STATIC 2^L-POLE POLARISABILITIES OF THE HYDROGENIC GROUND STATE
Comments in the margin of a short derivation

The line to be proved: α_L = (2L+1)! (L+2) / (2^(2L) L Z^(2L+2)), for L = 1, 2, 3, …

1. Beside "one electron in the field of a charge Z"

The premises are a nonrelativistic electron, a point nucleus of charge Z fixed at the origin, and no spin-dependent terms. In atomic units, with lengths in a₀ and energies in E_h,

H₀ = −½∇² − Z/r,  ψ₀ = (Z³/π)^½ e^(−Zr),  E₀ = −Z²/2.

The multipole operator is Q = r^L P_L(cos θ), with P_L(1) = 1 and L ≥ 1. The external potential energy of the electron is V = −FQ, where F is a real constant. Angle brackets ⟨…⟩ without further labels mean the average over ψ₀².

2. Beside "the energy in the field is E₀ − ½α_L F²"

This line defines α_L as a coefficient of second order. It cannot define α_L through the lowest state of H₀ − FQ, because that operator has none when F ≠ 0.

To see this, note that P_L averages to zero over all directions without vanishing identically, so it takes both signs. Choose a direction in which F P_L > 0, and place a fixed smooth wave packet of bounded extent at a distance d along it. The kinetic energy of the packet does not depend on d, and its Coulomb energy tends to zero. Since Q is a homogeneous polynomial of degree L in x, y, z, the mean of −FQ behaves as −d^L times a positive constant. The mean energy therefore has no lower bound.

The first-order equation nevertheless has a normalisable solution, which the following comments construct. It gives α_L its meaning.

3. Beside "hence α_L = 2⟨ψ₀|Q|ψ₁⟩"

Insert ψ = ψ₀ + Fψ₁ + F²ψ₂ + … and E = E₀ + Fε₁ + F²ε₂ + … into (H₀ − FQ)ψ = Eψ and collect powers of F:

order F:  (H₀ − E₀)ψ₁ = Qψ₀ + ε₁ψ₀
order F²:  (H₀ − E₀)ψ₂ = Qψ₁ + ε₁ψ₁ + ε₂ψ₀

Project each line on ψ₀. The left sides vanish because H₀ is self-adjoint and H₀ψ₀ = E₀ψ₀. The first line gives ε₁ = −⟨Q⟩ = 0, since ψ₀ is spherical and P_L has zero angular average. The second then gives ε₂ = −⟨ψ₀|Q|ψ₁⟩. Comparison with −½α_L F² yields

α_L = 2⟨ψ₀|Q|ψ₁⟩, with (H₀ − E₀)ψ₁ = Qψ₀.

Adding a multiple of ψ₀ to ψ₁ leaves α_L unchanged, again because ⟨Q⟩ = 0. We choose ψ₁ orthogonal to ψ₀.

The same number governs the induced moment. To first order in F, the expectation value of Q is F(⟨ψ₀|Q|ψ₁⟩ + ⟨ψ₁|Q|ψ₀⟩) = α_L F, because all functions here are real.

4. Beside "this is the sum over excited states"

Expand ψ₁ in eigenstates of H₀. Projecting (H₀ − E₀)ψ₁ = Qψ₀ on a state n gives the coefficient ⟨n|Q|ψ₀⟩/(E_n − E₀), so

α_L = 2 Σ_n |⟨n|Q|ψ₀⟩|² / (E_n − E₀).

The symbol Σ_n includes an integral over the continuum. Every contributing state has angular momentum L. A bound state of this kind has principal quantum number n ≥ L+1, so each denominator is at least (Z²/2)[1 − 1/(L+1)²], which is positive. Since Qψ₀ is normalisable, the sum converges and α_L > 0. Solving the differential equation for ψ₁ performs the whole sum, continuum included.

5. Beside "set ψ₁ = f P_L ψ₀"

Write ψ₁ = gψ₀. The product rule gives

∇²(gψ₀) = ψ₀∇²g + 2∇g·∇ψ₀ + g∇²ψ₀.

The last term combines with −Z/r − E₀ into g(H₀ − E₀)ψ₀ = 0. This removes the Coulomb potential from the equation. Because ∇ψ₀ = −Zψ₀ r̂, where r̂ is the radial unit vector, what remains is

(H₀ − E₀)(gψ₀) = ψ₀(−½∇²g + Z ∂g/∂r).

The right side must equal r^L P_L ψ₀. With g = f(r)P_L, the angular part of ∇² multiplies g by −L(L+1)/r². Dividing by P_L ψ₀ leaves

−½[f″ + 2f′/r − L(L+1)f/r²] + Zf′ = r^L.

6. Beside "the solution has two terms"

Let D denote the operator on the left of the last equation. On a single power it gives

D r^k = −½(k − L)(k + L + 1) r^(k−2) + Zk r^(k−1).

To produce r^L from the second term we need k = L+1. That power also leaves a remainder in r^(L−1), which the power k = L can cancel:

D r^(L+1) = Z(L+1) r^L − (L+1) r^(L−1)
D r^L = ZL r^(L−1)

The second line has one term because the factor k − L vanishes. The descent of powers therefore stops there. For f = a r^L + b r^(L+1), matching coefficients gives

r^L:  bZ(L+1) = 1, so b = 1/[Z(L+1)]
r^(L−1):  aZL = b(L+1) = 1/Z, so a = 1/(Z²L)

Hence

ψ₁ = (1/Z²)[r^L/L + Z r^(L+1)/(L+1)] P_L ψ₀.

The prefactor 1/Z² belongs to the function: without it, the right side of the equation in comment 3 would be Z²Qψ₀.

7. Beside "this is the required solution"

Two points need proof: that no source is hidden at the origin, and that no other normalisable solution exists.

Near r = 0 the function ψ₁ is continuous and has a bounded gradient, because L ≥ 1. The flux of ∇ψ₁ through a sphere of radius s is then at most a constant times s², which tends to zero with s. So ∇²ψ₁ contains no point source at the origin, and the equation holds in all space.

The difference of two normalisable solutions obeys (H₀ − E₀)χ = 0. The level E₀ has n = 1 and is nondegenerate apart from spin, so χ is a multiple of ψ₀. Orthogonality to ψ₀ makes χ zero. The function found in comment 6 is orthogonal to ψ₀ through its factor P_L, and the exponential makes it normalisable.

8. Beside "the angles give 1/(2L+1)"

The average of P_L² over all directions is ½∫P_L(x)² dx, with x = cos θ running from −1 to 1. Its value follows from the generating function

(1 − 2tx + t²)^(−½) = Σ_L t^L P_L(x), for |t| < 1.

Square both sides and integrate over x. Orthogonality removes the cross terms on the right. The left side gives

∫dx/(1 − 2tx + t²) = (1/t) ln[(1+t)/(1−t)] = Σ_L 2t^(2L)/(2L+1).

Comparing the coefficients of t^(2L) gives ∫P_L² dx = 2/(2L+1), and half of this is the average.

9. Beside "insert the radial averages"

For k > −3, the Euler integral gives

⟨r^k⟩ = 4Z³ ∫₀^∞ r^(k+2) e^(−2Zr) dr = Γ(k+3)/[2(2Z)^k],

and Γ(k+3) = (k+2)! for the whole numbers k ≥ 0 needed here. The factor 4Z³ is the product of 4π from the angles and Z³/π from ψ₀².

10. Beside "after simplification"

From α_L = 2⟨Q f P_L⟩ and the angular average,

α_L = [2/((2L+1)Z²)] [⟨r^(2L)⟩/L + Z⟨r^(2L+1)⟩/(L+1)].

The two averages are

⟨r^(2L)⟩ = (2L+2)!/[2(2Z)^(2L)]
Z⟨r^(2L+1)⟩ = (2L+3)!/[4(2Z)^(2L)]

Take out the common factor (2L+2)!/[2(2Z)^(2L)]. The bracket that remains is

1/L + (2L+3)/[2(L+1)] = (2L² + 5L + 2)/[2L(L+1)] = (2L+1)(L+2)/[2L(L+1)].

The factor 2L+1 cancels the angular denominator. Therefore

α_L = (2L+2)! (L+2) / [2L(L+1) 2^(2L) Z^(2L+2)].

Finally (2L+2)! = 2(L+1)(2L+1)!, so

α_L = (2L+1)! (L+2) / (2^(2L) L Z^(2L+2)).

For Z = 1 the dipole, quadrupole and octupole values are 9/2, 15 and 525/4.

11. Beside "the power of Z"

The exponent 2L+2 can be obtained without any integral. Put r = ρ/Z. Then H₀ becomes Z² times the Hamiltonian for unit charge, and Q becomes Z^(−L) times the same operator in ρ. In the sum of comment 4, the numerator scales as Z^(−2L) and the denominator as Z². Together they give Z^(−2L−2).

12. Beside "one may verify the result"

A second route uses the gradient of g instead of the matrix element of Q. Since Qψ₀ = (H₀ − E₀)ψ₁, we have α_L = 2⟨ψ₁|H₀ − E₀|ψ₁⟩. The result of comment 5 can be written as

(H₀ − E₀)(gψ₀) = −(1/(2ψ₀)) ∇·(ψ₀²∇g).

Multiply by gψ₀ and integrate by parts. The surface term at infinity vanishes through the exponential, and

α_L = ∫ψ₀²|∇g|² d³r = [1/(2L+1)] ⟨f′² + L(L+1)f²/r²⟩.

The factor L(L+1) arises because the angular average of the squared surface gradient of P_L is L(L+1) times the average of P_L². Inserting f gives

f′² + L(L+1)f²/r² = Z^(−4)[((2L+1)/L) r^(2L−2) + 4Z r^(2L−1) + ((2L+1)/(L+1)) Z² r^(2L)].

With the averages of comment 9,

α_L = (2L)!/[2(2Z)^(2L) Z²] · [4/L + 8 + 2(2L+1)].

The last bracket equals 2(2L+1)(L+2)/L, and the formula of comment 10 returns.

13. Beside "the other components behave alike"

Replace P_L by any real surface harmonic Y of degree L whose squared angular average is 1/(2L+1). Three properties of P_L entered the derivation of α_L: its zero average, its eigenvalue under the angular part of ∇², and its mean square. The function Y shares all three, so it has the same α_L.

For a potential energy −Σ_m F_m r^L Y_m with mutually orthogonal Y_m of this normalisation, ψ₁ is replaced by the corresponding sum. The cross terms vanish on angular integration, and the second-order shift is −½α_L Σ_m F_m².

14. Beside "sum over the bound levels"

For L ≥ 2 the bound levels cannot supply the whole polarisability. Define a mean excitation energy Ē by α_L = 2⟨Q²⟩/Ē. The averages above give

⟨Q²⟩ = ⟨r^(2L)⟩/(2L+1) = (L+1)(2L)!/(2Z)^(2L),

and therefore

Ē = 2L(L+1)Z²/[(2L+1)(L+2)].

Completeness gives Σ_n |⟨n|Q|ψ₀⟩|² = ⟨Q²⟩, so 1/Ē is the weighted mean of 1/(E_n − E₀). If bound states carried all the weight, every excitation energy would lie below the ionisation energy Z²/2, and so would Ē. But Ē > Z²/2 is equivalent to 2L² − L − 2 > 0, which holds for every L ≥ 2. The continuum therefore contributes.

The plot below shows Ē divided by the ionisation energy Z²/2, a ratio that does not depend on Z, for L = 1 to 8; only the points have meaning, and the line between them guides the eye. The dipole value lies below the ionisation threshold, while all the higher multipoles shown lie above it.

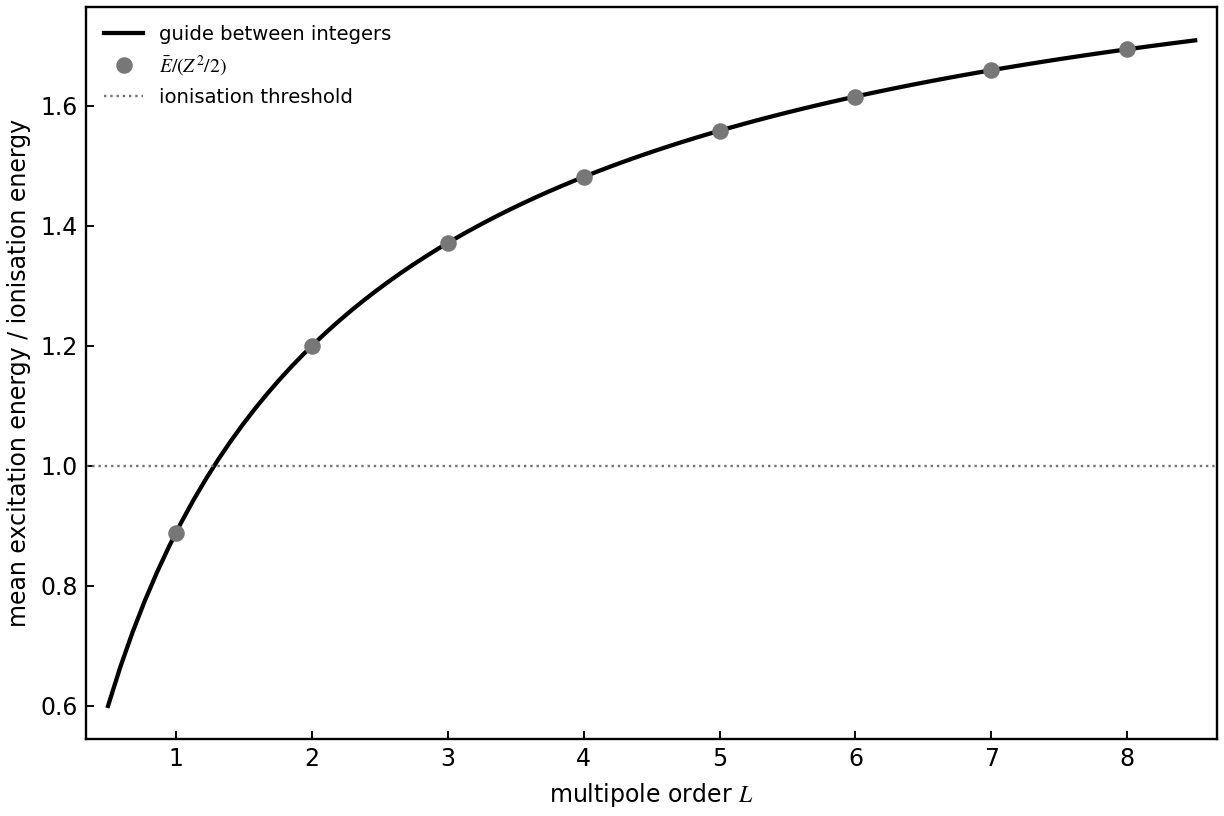

15. Beside "restore the units"

The number α_L carries the unit a₀^(2L)/E_h when F is an energy divided by the L-th power of a length. The electric moment of the electron is −eQ, so the electric polarisability contains the factor e², and the sign of the charge drops out. Using E_h = e²/(4πε₀a₀),

α_L(electric) = α_L e² a₀^(2L)/E_h = 4πε₀ α_L a₀^(2L+1).

Division by 4πε₀ leaves a length to the power 2L+1. For an octupole this is the seventh power.

16. Beside "example: the octupole polarisability of C5+"

The ion C5+ has one electron and Z = 6. Under the premises of comment 1, L = 3 gives

α₃ = 7! · 5/(2⁶ · 3 · Z⁸) = 7.81 × 10⁻⁵ atomic units,
α₃(electric)/(4πε₀) = 9.08 × 10⁻⁷ Å⁷.

Let the ion sit at the centre of a static octupole potential −F r³P₃ with F = 100 eV/Å³. The first-order shift vanishes, and the second-order shift of the electronic energy is

−½α₃F² = −0.315 meV.

The mean excitation energy of comment 14 is 672 eV. It exceeds the model's ionisation energy Z²/2, which is 490 eV, so the octupole response of this ion includes a contribution from the continuum.